# How the MP2C correction responds to changes in a model Na₂ bond

## The question

The MP2C interaction energy is built from the supermolecular second-order Møller–Plesset (MP2) interaction energy. The dispersion energy $E_{\rm unc}$ of uncoupled Hartree–Fock (UCHF) response is taken out, and the dispersion energy $E_{\rm cpl}$ of coupled response is put in:

$$E_{\rm int}^{\rm MP2C}=E_{\rm int}^{\rm MP2}-E_{\rm unc}+E_{\rm cpl}. \tag{1}$$

"Supermolecular" means the energy of the pair minus the energies of the two isolated molecules, so a negative value is attractive. On this page, coupled response means time-dependent Hartree–Fock (TDHF) response. We describe the correction by a ratio $\rho$ and a difference $\delta$:

$$\rho=\frac{E_{\rm cpl}}{E_{\rm unc}},\qquad \delta=E_{\rm cpl}-E_{\rm unc}=(\rho-1)\,E_{\rm unc}. \tag{2}$$

Both dispersion energies turn out negative, so $\rho>1$ means an attractive correction and $\rho<1$ a repulsive one.

**Question.** Two model Na₂ molecules lie side by side. One quantity is raised by 5 %: the electron repulsion on an atom, the repulsion between the atoms, the hopping along the bond, the bond length, the distance between the molecules, or the repulsion on the atoms of one molecule. In which direction, and by how much, do the MP2 energy, the MP2C energy and the correction move?

## The model

The results hold under five premises.

1. Each molecule is reduced to its σ valence pair: two electrons in two real, orthonormal site orbitals $\chi_\pm$, centred at $z=\pm l/2$ on two cores of charge $+1$.
2. The one-electron Hamiltonian couples the sites with the element $-t$, where the hopping $t$ is positive. Its equal diagonal elements define the zero of energy.
3. Two electrons repel with energy $U$ on the same site and $V$ on different sites, with $U>V>0$. The product $\chi_+\chi_-$ is set to zero in Coulomb and dipole integrals.
4. The reference state is the spin-restricted Hartree–Fock determinant with the bonding orbital doubly occupied.
5. The molecules, with centres a distance $R$ apart, neither overlap nor exchange electrons. They interact through the Coulomb forces between their site charges, taken to leading order in $l/R$. Dispersion is of second order in this interaction.

Formulas are in atomic units, and $e$ denotes an orbital energy gap. The assumed parameters are $t$ = 1.0 eV, $U$ = 4.5 eV, $V$ = 3.0 eV and $l$ = 3.0 Å, and the distance is set to $R$ = 10 Å. Every number below therefore belongs to the model and is no statement about real Na₂.

The occupied and the virtual orbital are $\phi_g=(\chi_++\chi_-)/\sqrt2$ and $\phi_u=(\chi_+-\chi_-)/\sqrt2$. Their product puts the weights $+\tfrac12$ and $-\tfrac12$ on the two sites, so the transition dipole is $d=\langle g|z|u\rangle=l/2$. Let $(pq|rs)$ be the Coulomb energy between the densities $\phi_p\phi_q$ and $\phi_r\phi_s$. Premise 3 gives

$$J=(gg|uu)=(gg|gg)=\frac{U+V}{2},\qquad K=(gu|gu)=\frac{U-V}{2}. \tag{3}$$

The orbital energies are $\varepsilon_g=-t+J$ and $\varepsilon_u=t+2(gg|uu)-(gu|gu)=t+J+V$. With $\Delta=2t$, the gap is

$$e=\varepsilon_u-\varepsilon_g=\Delta+V. \tag{4}$$

## What MP2 contains

Each site holds one electron on average and is neutral. Neither molecule then changes the Fock operator of the other, and the Hartree–Fock interaction energy vanishes. The closed-shell MP2 correlation energy, with $i,j$ occupied and $a,b$ virtual, is

$$E^{(2)}=-\sum_{ijab}\frac{(ia|jb)\,[2(ia|jb)-(ib|ja)]}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j}.$$

Terms within one molecule cancel in the interaction energy. Two equal terms remain, each with one excitation on molecule 1 and one on molecule 2, and their exchange integrals vanish by premise 5. Their Coulomb integral is the interaction of two transition dipoles,

$$w=(g_1u_1|g_2u_2)=\frac{\theta\,d_1d_2}{R^3},\qquad \theta=\mathbf n_1\cdot\mathbf n_2-3(\mathbf n_1\cdot\mathbf r)(\mathbf n_2\cdot\mathbf r). \tag{5}$$

Here $\mathbf n_1$ and $\mathbf n_2$ are unit vectors along the bonds, and $\mathbf r$ is the unit vector along the line of centres. Parallel molecules side by side have $\theta=1$. The sum of the two terms is

$$E_{\rm int}^{\rm MP2}=-\frac{4w^2}{e_1+e_2}. \tag{6}$$

## Coupled and uncoupled dispersion

A field $F\cos\omega\tau$ along the bond, with $\tau$ the time, adds $\tfrac12[X\exp(-i\omega\tau)+Y\exp(i\omega\tau)]\,\phi_u$ to the occupied orbital. For one singlet excitation and real orbitals, the linear TDHF equations are

$$(A-\omega)X+BY=-dF,\qquad BX+(A+\omega)Y=-dF,$$

with $A=e-(gg|uu)+2(gu|gu)$ and $B=(gu|gu)$. We abbreviate

$$P=A+B=e-(gg|uu)+3(gu|gu),\qquad M=A-B=e-(gg|uu)+(gu|gu). \tag{7}$$

The difference of the two equations gives $X-Y=\omega(X+Y)/M$. Their sum then gives $(P-\omega^2/M)(X+Y)=-2dF$. The induced dipole of the two electrons has the amplitude $-2d(X+Y)$, so the polarizability along the bond at imaginary frequency $\omega=i\nu$ is

$$\alpha(i\nu)=\frac{4d^2M}{\Omega^2+\nu^2},\qquad \Omega=\sqrt{PM}. \tag{8}$$

The excitation energy is $\Omega$, and the static polarizability is $4d^2/P$. Uncoupled response leaves out the change of the Fock operator caused by the changed orbital. This sets $A=e$ and $B=0$, so that $P=M=\Omega=e$.

The Casimir–Polder formula for two molecules polarizable along their axes turns Eq. (8) into a dispersion energy:

$$E_{\rm disp}=-\frac{\theta^2}{2\pi R^6}\int_0^\infty\alpha_1(i\nu)\,\alpha_2(i\nu)\,d\nu=-\frac{4w^2M_1M_2}{\Omega_1\Omega_2(\Omega_1+\Omega_2)}. \tag{9}$$

The second form uses $\int_0^\infty d\nu/[(a^2+\nu^2)(b^2+\nu^2)]=\pi/[2ab(a+b)]$ for positive $a$ and $b$. With uncoupled response, Eq. (9) reduces to Eq. (6). In this model the MP2 interaction energy thus equals $E_{\rm unc}$, and by Eq. (1) the MP2C interaction energy equals $E_{\rm cpl}$.

For identical molecules,

$$E_{\rm unc}=-\frac{2w^2}{e},\qquad E_{\rm cpl}=-\frac{2w^2M^{1/2}}{P^{3/2}}. \tag{10}$$

Both have the form $-C_6/R^6$ at fixed orientation, and their ratio is

$$\rho=\frac{C_6^{\rm TDHF}}{C_6^{\rm UCHF}}=\frac{e\,(A-B)^{1/2}}{(A+B)^{3/2}}=\left(\frac eP\right)^2\frac{\Omega}{e}. \tag{11}$$

The last form separates two effects of coupling. The static polarizability is multiplied by $e/P$ and enters squared. The excitation energy is multiplied by $\Omega/e$ and enters once.

## Three energies to reason with

Inserting Eqs. (3) and (4) into Eq. (7) gives

$$e=\Delta+V,\qquad P=\Delta+U-V,\qquad M=\Delta. \tag{12}$$

Premises 2 and 3 make all three positive, so $\Omega$ is real.

To interpret $P$, put both electrons into $\cos\kappa\,\phi_g+\sin\kappa\,\phi_u$. The site populations become $1\pm\sin2\kappa$, and the electronic energy is $-\Delta\cos2\kappa+U-K\cos^22\kappa$. For small $\kappa$ it rises by $2\kappa^{2}P$. So $P$ is the stiffness against moving charge along the bond, and it includes the extra repulsion $U-V$ of two electrons on the same atom.

To interpret $M$, use $\cos\kappa\,\phi_g+i\sin\kappa\,\phi_u$ instead. The populations stay equal, and the energy $-\Delta\cos2\kappa+J$ rises by $2\kappa^{2}M$. So $M$ is the stiffness against a phase difference between the sites, which costs no Coulomb energy. MP2 uses the gap $e$ in place of both stiffnesses.

### The starting point

The assumed parameters give $e$ = 5 eV, $P$ = 3.50 eV, $M$ = 2 eV and $\Omega$ = 2.65 eV. The two effects in Eq. (11) compete: $(e/P)^2$ is 2.04, while $\Omega/e$ is 0.529. Their product is $\rho$ = 1.080, so the gain in polarizability wins.

With $w$ = 32.4 meV, the MP2 energy is -0.4199 meV and the MP2C energy is -0.4534 meV. The correction is attractive, $\delta$ = -0.0335 meV.

### The rule for predictions

For a parameter $p$, define the sensitivities

$$s_{\rm unc}=\frac{\partial\ln|E_{\rm unc}|}{\partial\ln p},\qquad s_{\rm cpl}=\frac{\partial\ln|E_{\rm cpl}|}{\partial\ln p},\qquad s_\rho=s_{\rm cpl}-s_{\rm unc}. \tag{13}$$

To first order, raising $p$ by the fraction $x$ multiplies each quantity by $1+sx$, with its own $s$. We predict $E_{\rm unc}$, $E_{\rm cpl}$ and $\rho$ in this way, and predict $\delta$ by putting the predicted $\rho$ and $E_{\rm unc}$ into Eq. (2). Each calculation then evaluates Eq. (9) or (10) at the changed parameters. Percentages refer to the magnitude of an energy, so a positive percentage means stronger attraction.

## Change 1: stronger repulsion on an atom

**Reasoning.** The gap does not contain $U$, so the MP2 energy stays fixed. In the coupled response, $U$ raises $P$ and leaves $M$ unchanged. Charge becomes harder to move along the bond, and the MP2C attraction weakens:

$$s_{\rm unc}=0,\qquad s_{\rm cpl}=-\frac{3U}{2P}.$$

With $s_{\rm cpl}$ = −1.93, the MP2C attraction should change by -9.6 %, and $\rho$ should fall to 0.976. This is below 1, so we expect the correction to turn repulsive.

**Calculation.** The stiffness rises to $P$ = 3.725 eV. The MP2C attraction changes by -8.9 %, giving $\rho$ = 0.984 and $\delta$ = 0.0069 meV. The sign has reversed.

By Eq. (11) the reversal occurs at $P^3=e^2M$, that is, at

$$U^*=V-\Delta+(e^2\Delta)^{1/3}.$$

This is 4.68 eV, or 4.1 % above the starting value. At $U^*$ the two factors in Eq. (11) cancel, and MP2 and MP2C agree although their polarizabilities differ.

## Change 2: stronger repulsion between the atoms

**Reasoning.** A larger $V$ widens the gap, which weakens the MP2 attraction. It also reduces $U-V$, which softens the bond against charge displacement and strengthens the MP2C attraction. The two energies should move in opposite directions:

$$s_{\rm unc}=-\frac Ve,\qquad s_{\rm cpl}=+\frac{3}{2}\frac{V}{P}.$$

The values are −0.600 and 1.29, which predict changes of -3.0 % for MP2 and 6.4 % for MP2C. Both raise $\rho$, to a predicted 1.182. Since $\delta$ is proportional to $\rho-1$, the attractive correction should more than double.

**Calculation.** Now $e$ = 5.15 eV and $P$ = 3.35 eV. The MP2 attraction changes by -2.9 % and the MP2C attraction by 6.8 %. The ratio becomes 1.188, and the correction grows by a factor of 2.28. The signs of the two sensitivities are fixed by $V$, $e$ and $P$ being positive, so the opposite trends hold for all parameters that the premises allow.

## Change 3: stronger hopping

**Reasoning.** Raising $t$ at fixed bond length adds the same amount to $e$, $P$ and $M$:

$$s_{\rm unc}=-\frac\Delta e,\qquad s_{\rm cpl}=\frac12-\frac{3\Delta}{2P}.$$

The MP2 attraction weakens. Because $P=\Delta+U-V$, the MP2C attraction also weakens if $\Delta>K$, which holds here. The sensitivities, −0.400 and −0.357, nearly cancel in $s_\rho$ = 0.043. We expect changes of -2.00 % for MP2 and -1.79 % for MP2C, with $\rho$ almost unchanged.

**Calculation.** The changes are -1.96 % and -1.77 %. The ratio becomes 1.082, and $\delta$ moves by less than one percent.

Over a common denominator, the sensitivity of the ratio is

$$s_\rho=\frac{VK-\Delta\,\eta}{eP},\qquad \eta=V-\tfrac32(U-V).$$

For $\eta>0$, as here, it passes from positive to negative at $\Delta^*=VK/\eta$. The ratio therefore has its maximum at $t$ = 1.50 eV, where it equals 1.089. At the assumed $U$ and $V$, no choice of hopping reaches the ratio produced by Change 2.

At fixed $w$, both energies in Eq. (10) are homogeneous of degree $-1$ in $t$, $U$ and $V$. By Euler's theorem, the sensitivities of Changes 1 to 3 add up to $-1$ for each energy and to zero for $\rho$. If $U$ and $V$ are raised by a common factor, their opposite effects on $\rho$ thus cancel up to a sensitivity of -0.043.

## Change 4: a longer bond

A stretch to the length $l'$ needs a rule for the parameters. We assume that $U$ stays fixed and that

$$t'=t\exp\!\left(-\frac{l'-l}{\lambda}\right),\qquad V'=V\,\frac{l}{l'},$$

with an assumed decay length $\lambda$ = 1.5 Å. Both molecules are stretched at fixed $R$.

**Reasoning.** The transition dipoles grow with the bond, so $w^2\propto l^4$. The hopping and the intersite repulsion both fall, which runs Changes 3 and 2 backwards. With $s^{(t)}$ and $s^{(V)}$ the sensitivities found there, the chain rule gives for either energy

$$s=4-\frac l\lambda\,s^{(t)}-s^{(V)}.$$

This yields $s_{\rm unc}$ = 5.40 and $s_{\rm cpl}$ = 3.43. Both attractions should grow, by 27.0 % and 17.1 %. The dipole term 4 cancels in $s_\rho$ = −1.97, most of which comes from the fall of $V$. The predicted ratio is 0.973, so the correction should turn repulsive even as the attraction grows.

**Calculation.** At $l'$ = 3.15 Å, the three energies are $e$ = 4.67 eV, $P$ = 3.45 eV and $M$ = 1.81 eV. The MP2 attraction grows by 30.2 % and the MP2C attraction by 18.0 %. The ratio is 0.979 and $\delta$ = 0.0117 meV. Solving $\rho=1$ along the stretch places the sign reversal at $l'$ = 3.12 Å.

## Change 5: a larger distance

**Reasoning.** Distance and orientation enter Eq. (10) through $w^2=\theta^2d^4/R^6$, which cancels in $\rho$. Both sensitivities to $R$ equal $-6$. The correction should keep its sign and change in magnitude by -30.0 %, together with both energies.

**Calculation.** At $R$ = 10.5 Å, all three change by -25.4 %, and $\delta$ = -0.0250 meV.

The same cancellation settles a change of orientation. Turning the molecules end to end at the original distance gives $\theta=-2$ and multiplies the correction by 4, to -0.134 meV. Under premise 5, no rigid displacement or rotation reverses the sign of $\delta$, because $\theta^2$ cannot be negative.

## Change 6: stronger repulsion in one molecule

**Reasoning.** Raise $U$ as in Change 1, but in molecule 2 and not in molecule 1. Equation (9) is symmetric in the two molecules, so at the starting point each supplies half of the derivative. Hence $s_{\rm unc}=0$ and $s_{\rm cpl}=-3U/(4P)$. The MP2C attraction should change by -4.8 %, and $\rho$ should fall to 1.028. This is above 1, so the correction should shrink and stay attractive.

**Calculation.** The excitation energies are $\Omega_1$ = 2.65 eV and $\Omega_2$ = 2.73 eV. Equation (9) gives a change of -4.6 %, a ratio of 1.030 and $\delta$ = -0.0128 meV.

Let $\rho_{11}$ and $\rho_{22}$ be the ratios for two unchanged and for two changed molecules. Since the gaps are equal, Eqs. (9) and (10) give for the mixed pair

$$\rho_{12}=\sqrt{\rho_{11}\rho_{22}}\;\frac{2\sqrt{\Omega_1\Omega_2}}{\Omega_1+\Omega_2}.$$

The last factor is a geometric mean divided by an arithmetic mean and cannot exceed 1. Here it is 0.99988, so the mixed pair lies just below the geometric mean of the two like pairs.

## Answer

Each quantity in the first column is raised by 5 %. Energies are in meV, and the MP2 and MP2C columns hold the calculated values.

| Raised | MP2 | MP2C | $\rho$ predicted | $\rho$ calculated | $\delta$ predicted | $\delta$ calculated |
|---|---|---|---|---|---|---|
| nothing | -0.4199 | -0.4534 | – | 1.080 | – | -0.0335 |
| $U$ | -0.4199 | -0.4130 | 0.976 | 0.984 | 0.0102 | 0.0069 |
| $V$ | -0.4077 | -0.4842 | 1.182 | 1.188 | -0.0740 | -0.0766 |
| $t$ | -0.4117 | -0.4454 | 1.082 | 1.082 | -0.0338 | -0.0338 |
| $l$ | -0.5468 | -0.5351 | 0.973 | 0.979 | 0.0142 | 0.0117 |
| $R$ | -0.3133 | -0.3384 | 1.080 | 1.080 | -0.0235 | -0.0250 |
| $U$ in one molecule | -0.4199 | -0.4327 | 1.028 | 1.030 | -0.0117 | -0.0128 |

In all six cases the first-order reasoning gives the sign of the correction, and it gives $\rho$ to within one hundredth. For identical molecules the correction is attractive when $e^2(A-B)>(A+B)^3$ and repulsive when the inequality is reversed. Raising $U$ and stretching the bond both cross this boundary, the first while weakening the MP2C attraction and the second while strengthening it.

How far can each quantity move before the correction changes sign? The plot shows the calculated $\rho$ as one quantity at a time is lowered or raised from the starting point, where $\rho$ = 1.080, with $t$ and $V$ following $l$ as in Change 4. The curves for $U$ and $l$ nearly coincide and fall below $\rho=1$, into the repulsive range, at increases of 4.1 % and 3.9 %; lowering $V$ or raising $U$ about twice as far in one molecule also reverses the sign, while $t$ barely moves the ratio and $R$ leaves it unchanged.

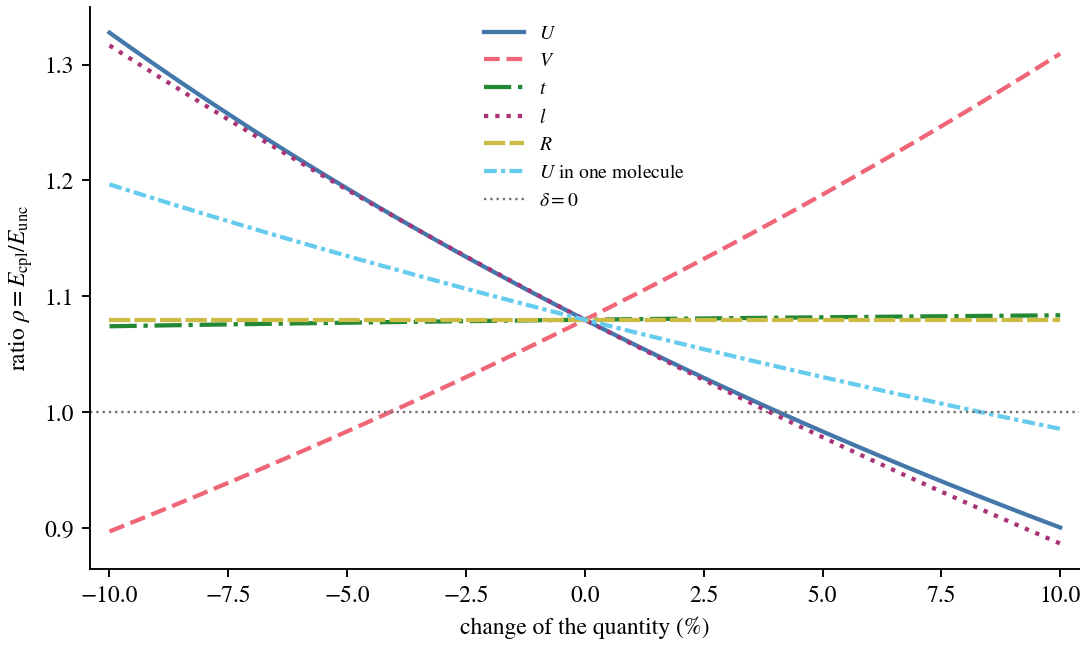

